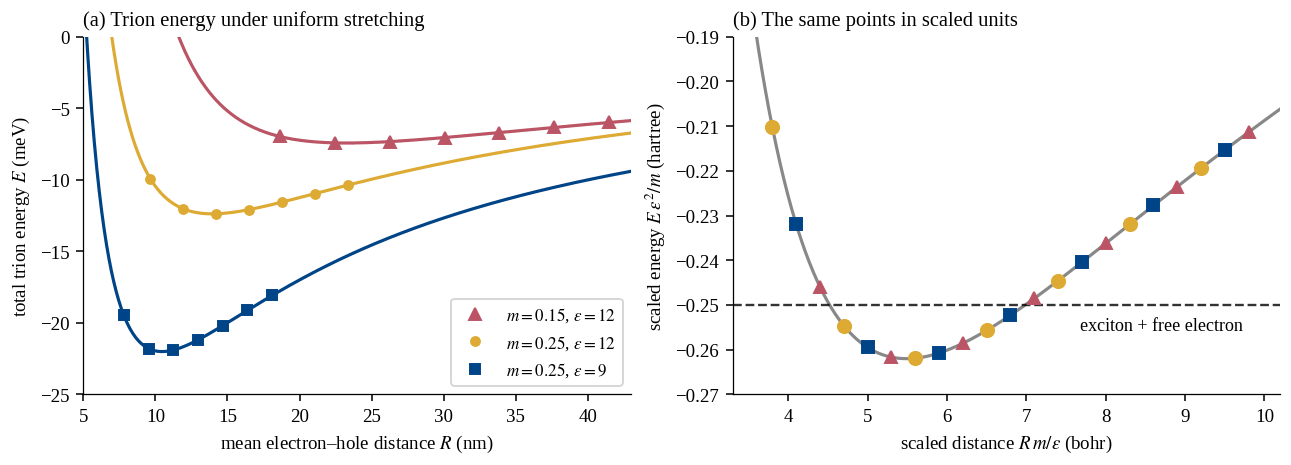

A trion, here two electrons bound to one hole, can reveal itself in luminescence as a line just below the exciton's. For low carrier density and negligible recoil, the spacing is the energy needed to remove one electron and leave an exciton. That sets the spectral resolution an experiment needs.

Panel (a) gives the cost of separating all three particles: the depth of each minimum below zero. Panel (b) supplies the conversion. Its minimum lies about 0.012 hartree below the dashed line, out of a total depth of 0.262, so removing one electron costs

$$\frac{0.012}{0.262}\approx 4.6\%$$

of the full separation energy. The fraction is the same for all three colours, because carrier mass $m$ (in free-electron masses) and dielectric constant $\varepsilon$ only rescale the axes.

Take that fraction of the blue well's depth in (a). The line spacing comes out near 1 meV, equal to the thermal energy $k_BT$ at about 12 K. The red well gives roughly a third of this, so it calls for finer resolution and a colder sample.

These variational energies assume equal masses and isotropic bands. For a real crystal, they set the scale of the search, not the line's exact position.